\section*{Convergence of Dirichlet--Neumann chip--package coupling}

\subsection*{Model and iteration}

Two slabs $i=1,2$ of thicknesses $L_i$ are in perfect thermal contact along a plane interface $0\le x\le W$. The temperature is steady, is measured from ambient, and depends on $x$ and on the distance $z$ from the interface. Each slab has constant lateral and normal conductivities $k_{xi}$ and $k_{zi}$, temperature-independent sources, adiabatic side walls, and an outer face cooled to ambient with coefficient $h_i>0$. The interface temperature is represented by the modes $\cos qx$, with $q=n\pi/W$ and $n=0,\dots,N$. The interface conductance $G_i(q)$ is the heat flux entering the source-free slab $i$ per unit interface temperature in that mode.

In sweep $j$, domain 1 receives the interface temperature $\theta_j$ (Dirichlet condition) and returns a flux. Domain 2 receives this flux (Neumann condition) and returns a temperature $\tilde\theta_j$. Both solves are taken to be free of discretisation error. The update is
\begin{equation}\label{eq:update}
\theta_{j+1}=\theta_j+\omega(\tilde\theta_j-\theta_j),
\end{equation}
and $\omega=1$ is called plain iteration.

\subsection*{Results}

\textbf{One mode.} Each sweep multiplies the error of a mode by
\begin{equation}\label{eq:rho}
\rho=1-\omega(1+r),\qquad r=\frac{G_1}{G_2}.
\end{equation}
Plain iteration has the factor $-G_1/G_2$ and converges from every start if and only if $G_1<G_2$. Relaxed iteration converges for $0<\omega<2\omega_q$, where
\begin{equation}\label{eq:omega}
\omega_q=\frac{G_2}{G_1+G_2},
\end{equation}
and $\omega=\omega_q$ removes that mode's error in one sweep.

\textbf{All modes.} Let $r_-<r_+$ be the extreme values of $r$ among the modes. The constant relaxation that minimises the largest $|\rho|$, and that minimum, are
\begin{equation}\label{eq:opt}
\omega_*=\frac{2}{2+r_-+r_+},\qquad
\rho_*=\frac{C-1}{C+1},\qquad C=\frac{1+r_+}{1+r_-}.
\end{equation}
Exchanging the roles of the domains replaces $r$ by $1/r$, and lowers $\rho_*$ if and only if $r_-r_+>1$.

\textbf{Conductances.} For either slab define $\kappa=\sqrt{k_xk_z}$, $\ell=L\sqrt{k_x/k_z}$, $u=q\ell$ and the Biot number $B=hL/k_z=h\ell/\kappa$. Then
\begin{equation}\label{eq:G}
G=\frac{\kappa}{\ell}\,g(u,B),\qquad
g=u\,\frac{B+u\tanh u}{u+B\tanh u}.
\end{equation}

\subsection*{Scaling, limits and crossovers}

The seven quantities $\kappa_i,\ell_i,h_i,q$ contain two independent dimensions, length and power per temperature. Five groups therefore fix $r$: $K=\kappa_1/\kappa_2$, $\Lambda=\ell_1/\ell_2$, $B_1$, $B_2$ and $u_2$. With $g_i=g(u_i,B_i)$ and $u_1=\Lambda u_2$,
\begin{equation}\label{eq:r}
r=\frac{K}{\Lambda}\,\frac{g_1}{g_2}.
\end{equation}

\textbf{Wavenumber.} Long waves see the series conductance $U=(1/h+L/k_z)^{-1}$:
\begin{equation}\label{eq:long}
G=U\left[1+\frac{q^2}{q_c^2}+O(u^4)\right],\qquad
(q_c\ell)^2=u_c^2=\frac{B(1+B)}{1+B+B^2/3}.
\end{equation}
The crossover $q_c$ approaches $\sqrt{h/(k_xL)}$ for small $B$ and $\sqrt3/\ell$ for large $B$. Short waves lose the dependence on thickness and cooling:
\begin{equation}\label{eq:short}
G=\kappa q\left[1+2\eta e^{-2u}+O(e^{-4u})\right],\qquad
\eta=\frac{B-u}{B+u}.
\end{equation}
In the window $B\ll u^2\ll1$, between $q_c$ and $1/\ell$, the slab conducts as a sheet:
\begin{equation}\label{eq:sheet}
G=k_xLq^2\left[1+\frac{B}{u^2}-\frac{u^2}{3}+O(B+u^4)\right].
\end{equation}
Hence $r\simeq K\Lambda$ where both slabs are sheets, and with $r_0=U_1/U_2$,
\begin{equation}\label{eq:ends}
r\simeq\begin{cases}
r_0\left[1+q^2\left(q_{c1}^{-2}-q_{c2}^{-2}\right)\right], & q\to0,\\
K\left[1+2\eta_1e^{-2u_1}-2\eta_2e^{-2u_2}\right], & q\to\infty.
\end{cases}
\end{equation}
Since $r$ is continuous and positive with finite positive limits, $\rho_*$ has a bound below 1 that is independent of $N$. If $r_0$ and $K$ lie on opposite sides of 1, then $r=1$ at some $q_*$, and for large enough $N$ plain iteration diverges with either assignment of roles. If $q_a=U_1/\kappa_2$ satisfies $q_a\ll q_{c1}$ and $e^{-2q_a\ell_2}\ll1$, a crossing lies at
\begin{equation}\label{eq:cross}
q_*\simeq q_a\left[1+\frac{q_a^2}{q_{c1}^2}-2\eta_2(q_a)\,e^{-2q_a\ell_2}\right].
\end{equation}

\textbf{Cooling.} At fixed $u>0$,
\begin{equation}\label{eq:biot}
g=\begin{cases}
u\tanh u+B/\cosh^2u+O(B^2), & B\to0,\\
u\coth u-u^2/(B\sinh^2u)+O(B^{-2}), & B\to\infty.
\end{cases}
\end{equation}
The outer face acts as adiabatic for $B\ll u\tanh u$ and as isothermal for $B\gg u\coth u$. Well between these crossovers, $G\simeq h$.

\textbf{Thickness ratio.} With the other four groups fixed,
\begin{equation}\label{eq:lambda}
r\simeq\frac{K}{g_2}\times\begin{cases}
\dfrac{B_1}{\Lambda(1+B_1)}\left[1+\dfrac{\Lambda^2u_2^2}{u_{c1}^2}\right], & \Lambda\to0,\\[2ex]
u_2\left[1+2\eta_1e^{-2\Lambda u_2}\right], & \Lambda\to\infty.
\end{cases}
\end{equation}
The leading terms cross at $\Lambda=B_1/[(1+B_1)u_2]$.

\textbf{Conductivity ratio.} Here $r=K/K_c$, so plain iteration changes from convergence to divergence at $K_c=\Lambda g_2/g_1$. Far below it $\omega_q=1-r+O(r^2)$; far above it $\omega_q=r^{-1}-r^{-2}+O(r^{-3})$.

\textbf{Spread of the modes.} For $C\to1$, $\rho_*\simeq(C-1)/2-(C-1)^2/4$. With $\omega_*$, the root-mean-square interface error falls to at most a fraction $\varepsilon$ of its initial value after $m$ sweeps, rounded up, where
\begin{equation}\label{eq:count}
m=\frac{\ln(1/\varepsilon)}{2\operatorname{artanh}(1/C)}
=\frac{C}{2}\left[1-\frac{1}{3C^2}+O(C^{-4})\right]\ln\frac1\varepsilon ,
\end{equation}
the expansion being for large $C$.

\subsection*{Proofs}

\textbf{Iteration.} By linearity, the flux entering slab $i$ in one mode is $G_i\theta-s_i$, where $s_i$ is the flux its sources deliver to an interface held at zero. Flux balance gives the solution $\theta_\infty=(s_1+s_2)/(G_1+G_2)$. A sweep imposes
\begin{equation}
G_2\tilde\theta_j-s_2=-(G_1\theta_j-s_1).
\end{equation}
Subtracting the same relation for $\theta_\infty$ leaves $\tilde\theta_j-\theta_\infty=-r(\theta_j-\theta_\infty)$. With \eqref{eq:update} this is \eqref{eq:rho}; the conditions $|\rho|<1$ and $\rho=0$ give the convergence range and \eqref{eq:omega}.

For $\omega>0$ the largest $|\rho|$ is the greater of $1-\omega(1+r_-)$ and $\omega(1+r_+)-1$. The first falls with $\omega$ and the second rises, so the minimum lies where they are equal, which gives \eqref{eq:opt}. Before and after exchanging roles,
\begin{equation}
\rho_*=\frac{r_+-r_-}{2+r_-+r_+},\qquad
\rho_*'=\frac{r_+-r_-}{2r_-r_++r_-+r_+},
\end{equation}
and comparing denominators gives the criterion $r_-r_+>1$. The cosines are orthogonal, so $\rho_*^m$ bounds the relative root-mean-square error. Setting it equal to $\varepsilon$ gives \eqref{eq:count}, because $\ln(1/\rho_*)=2\operatorname{artanh}(1/C)$.

\textbf{Conductance.} Put $T=\theta f(y)\cos qx$ with $y=z/L$. The equation $k_xT_{xx}+k_zT_{zz}=0$ becomes $f''=u^2f$, with $f(0)=1$ and $-f'(1)=Bf(1)$. Its solution is
\begin{equation}
f=\frac{u\cosh[u(1-y)]+B\sinh[u(1-y)]}{u\cosh u+B\sinh u},
\end{equation}
which tends to $1-By/(1+B)$ for the uniform mode. Then $G=-(k_z/L)f'(0)$ and $k_z/L=\kappa/\ell$ give \eqref{eq:G}.

\textbf{Expansions.} With $t=\tanh(u)/u=1-u^2/3+O(u^4)$, three equivalent forms are
\begin{equation}
g=\frac{B+u^2t}{1+Bt}
=u\,\frac{1+\eta e^{-2u}}{1-\eta e^{-2u}}
=u\tanh u\,\frac{1+B/(u\tanh u)}{1+B/(u\coth u)}.
\end{equation}
At fixed $B$ the first expands to $B/(1+B)+u^2(1+B+B^2/3)/(1+B)^2$, which is \eqref{eq:long}. Extracting $u^2$ and expanding in $B$ as well gives \eqref{eq:sheet}. The second, as a geometric series with $|\eta|\le1$, gives \eqref{eq:short}. The third displays the two cooling crossovers, and its expansions in $B$ and $1/B$ give \eqref{eq:biot}. Inserting \eqref{eq:long} and \eqref{eq:short} into \eqref{eq:r} yields \eqref{eq:ends} and \eqref{eq:lambda}. Equating \eqref{eq:long} for slab 1 to \eqref{eq:short} for slab 2, with $q=q_a$ in the small terms, yields \eqref{eq:cross}.

\subsection*{Package model on an FR-4 board model}

All parameters here are assumed, and the results belong to the model. Domain 1 is an isotropic package with conductivity 0.8 W/(m K), $L_1=1$ mm and $h_1=1000$ W/(m$^2$ K). Domain 2 represents an FR-4 board with homogenised copper planes: $k_{x2}=20$ W/(m K), $k_{z2}=0.3$ W/(m K), $L_2=1.6$ mm and $h_2=10$ W/(m$^2$ K). The common width is $W=40$ mm, and $N=100$.

\begin{center}
\begin{tabular}{lcc}
 & package & board\\ \hline
$\kappa$ in W/(m K) & 0.800 & 2.45\\
$\ell$ in mm & 1 & 13.1\\
$B$ & 1.25 & 0.0533\\
$U$ in W/(m$^2$ K) & 444 & 9.49\\
$q_c$ in mm$^{-1}$ & 1.01 & 0.0177
\end{tabular}
\end{center}

The package has no sheet window, since $B_1>1$, and the board's window lies below the first nonuniform mode. The limits $r_0=46.8$ and $K=0.327$ straddle 1. The root of $r=1$ is $q_*=0.1904$ mm$^{-1}$. The leading estimate is $q_a=0.1814$ mm$^{-1}$, which \eqref{eq:cross} corrects to 0.1904 mm$^{-1}$.

\begin{center}
\begin{tabular}{cccc}
$n$ & $q$ in mm$^{-1}$ & $r$ & $\omega_q$\\ \hline
0 & 0 & 46.8 & 0.0209\\
1 & 0.0785 & 2.93 & 0.254\\
2 & 0.157 & 1.22 & 0.450\\
3 & 0.236 & 0.815 & 0.551\\
21 & 1.65 & 0.323 & 0.756\\
100 & 7.85 & 0.327 & 0.754
\end{tabular}
\end{center}

Plain iteration diverges for $n=0,1,2$ when the package receives the temperature, and for all the other modes when the board receives it. The extremes are $r_+=r_0$ and $r_-=0.323$, the latter at $n=21$.

Why does neither assignment of roles make plain iteration converge? The plot of $r$ against $q$, from \eqref{eq:r} with the package and board parameters above, shows the ratio falling from $r_0=46.8$ for long waves to near $K=0.327$ for short ones and passing through 1 at $q_*=0.1904$ mm$^{-1}$, between the modes $n=2$ and $n=3$. Errors grow to the left of this crossing when the package receives the temperature, and to the right of it when the board does.

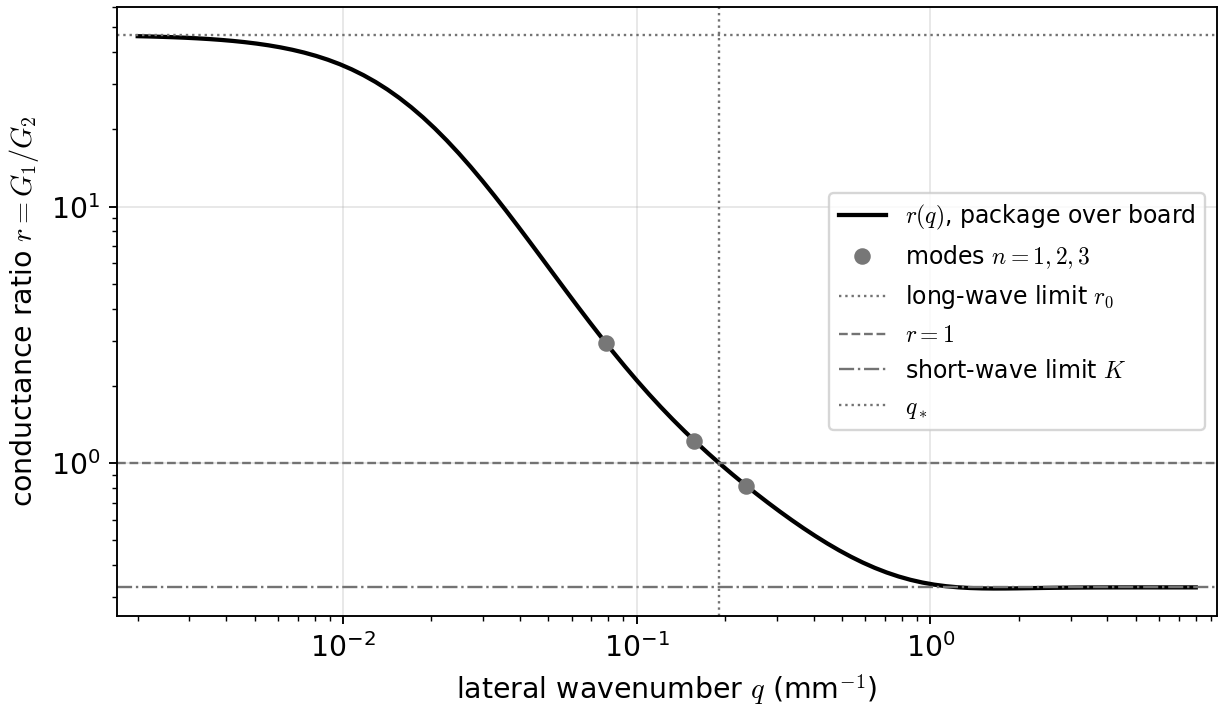

With the package receiving the temperature, $\omega_*=0.0407$ and $\rho_*=0.946$, so 125 sweeps suffice for $\varepsilon=0.001$. Because $r_-r_+=15.1$ exceeds 1, giving the temperature to the board is faster: the optimal relaxation becomes 0.391, the factor is $\rho_*'=0.601$, and 14 sweeps suffice.